## The density–length criterion, read from one charge packet

**The premises.** A layer of length $L$, permittivity $\varepsilon$ and fixed ionised donor density $N$ carries a one-dimensional electron current. Diffusion, trapping and carrier generation are omitted, and the drift speed $u(E)$ follows the local field instantly. The $x$ axis points along the drift, $E$ is minus the field's $x$ component, and $q>0$ is the elementary charge. The electron density $n$ then obeys

$$\varepsilon\,\partial_xE=q(n-N),\qquad \partial_tn+\partial_x(nu)=0 .$$

The steady state is taken as uniform, with $n=N$, $u=v$ and $\mu_d=du/dE<0$.

**Where the exponential comes from.** To first order, a disturbance changes the flux by $v\,\delta n+N\mu_d\,\delta E$. Gauss's law replaces $\partial_x\delta E$ by $q\,\delta n/\varepsilon$, so

$$\partial_t\delta n+v\,\partial_x\delta n=\frac{\delta n}{\tau},\qquad \tau=\frac{\varepsilon}{qN|\mu_d|}.$$

If $f(t)$ is the density pulse at $x=0$, the solution is $\delta n=f(t-x/v)\,e^{x/(v\tau)}$. The peak reaches $x=L$ after $T=L/v$, multiplied by $e^g$, where

$$g=\frac{T}{\tau}=\frac{qN|\mu_d|L}{\varepsilon v}.$$

**What "appreciable" means.** We adopt the convention $g\ge1$: the transit lasts at least one growth time. This is

$$NL\ge K,\qquad K=\frac{\varepsilon v}{q|\mu_d|}.$$

**The data.** These rounded readings, made for the exercise, describe a model InN diode. Their errors are independent. The relative permittivity is assumed to be 15 and is held fixed. Find the model's $v$, $|\mu_d|$ and $K$.

| Quantity | Reading | Relative standard error |
|---|---|---|
| Length $L$ | 1.00 µm | 2 % |
| Doping $N$ | 10¹⁷ cm⁻³ | 5 % |
| Peak delay $T$ | 4.0 ps | 5 % |
| Entry peak $a_0$ of $\delta n$ | 10¹³ cm⁻³ | 10 % |
| Exit peak $a_1$ of $\delta n$ | 1.2 × 10¹⁴ cm⁻³ | 10 % |

**The inversion.** The peaks give $g=\ln(a_1/a_0)$, and then

$$v=\frac LT,\qquad |\mu_d|=\frac{\varepsilon g}{qNT},\qquad K=\frac{NL}{g}.$$

Hence $v$ = 2.5 × 10⁷ cm/s, $|\mu_d|$ = 51 cm²/(V s) and $K$ = 4.0 × 10¹² cm⁻². The data fix the ratio $|\mu_d|/\varepsilon$: changing the assumed permittivity rescales the mobility and leaves $v$ and $K$ unchanged.

**How the errors travel.** Write $r_y=\sigma_y/y$ for the relative standard error of $y$, and work to first order. Since $dg=da_1/a_1-da_0/a_0$, two peaks with relative error $r_a$ give $\sigma_g=\sqrt2\,r_a$ and $r_g=\sqrt2\,r_a/g$. Logarithmic differentiation of the three inversion formulas, with independent variances added, gives

$$r_v^2=r_L^2+r_T^2,\qquad r_\mu^2=r_g^2+r_N^2+r_T^2,\qquad r_K^2=r_g^2+r_N^2+r_L^2 .$$

The errors are 5.4 % for $v$, 9.1 % for $|\mu_d|$ and 7.8 % for $K$.

**The shared error.** Both $v$ and $|\mu_d|$ are proportional to $1/T$, so their logarithms have covariance $+r_T^2$. For their ratio,

$$r_K^2=r_v^2+r_\mu^2-2r_T^2 ,$$

and the timing error cancels. Treating them as independent would overstate the error of $K$ as 10.6 %.

**The verdict.** The ratio $NL/K=g$ follows from the two peaks alone. It is 2.48 ± 0.14, above unity by more than three standard errors, so the model diode meets the criterion. At the same $L$, $v$, $\mu_d$ and $\varepsilon$, growth by a factor $e$ requires a doping of $N/g$ = 4.0 × 10¹⁶ cm⁻³.

The peak gain $e^{NL/K}$ rises with doping as a straight line on the logarithmic scale, crossing $e$ where $NL=K$ and reaching the reading $a_1/a_0$ = 12, which fixes its slope. The length is held at 1.00 µm and $K$ at 4.0 × 10¹² cm⁻². The two outer lines shift $K$ by its standard error of 7.8 % either way, and both cross $e$ well below the diode's doping.

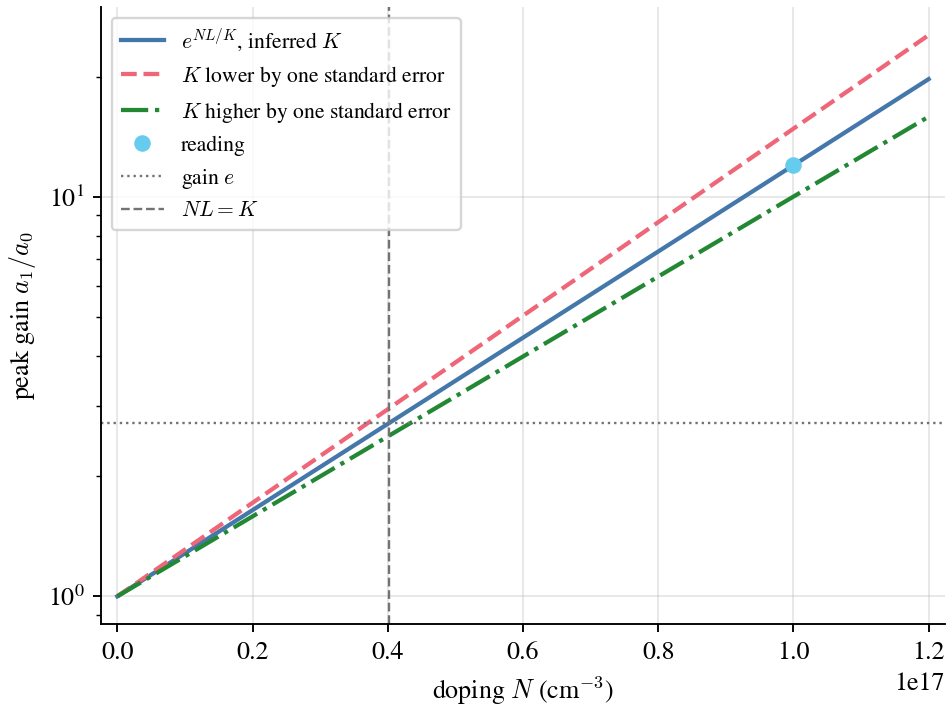

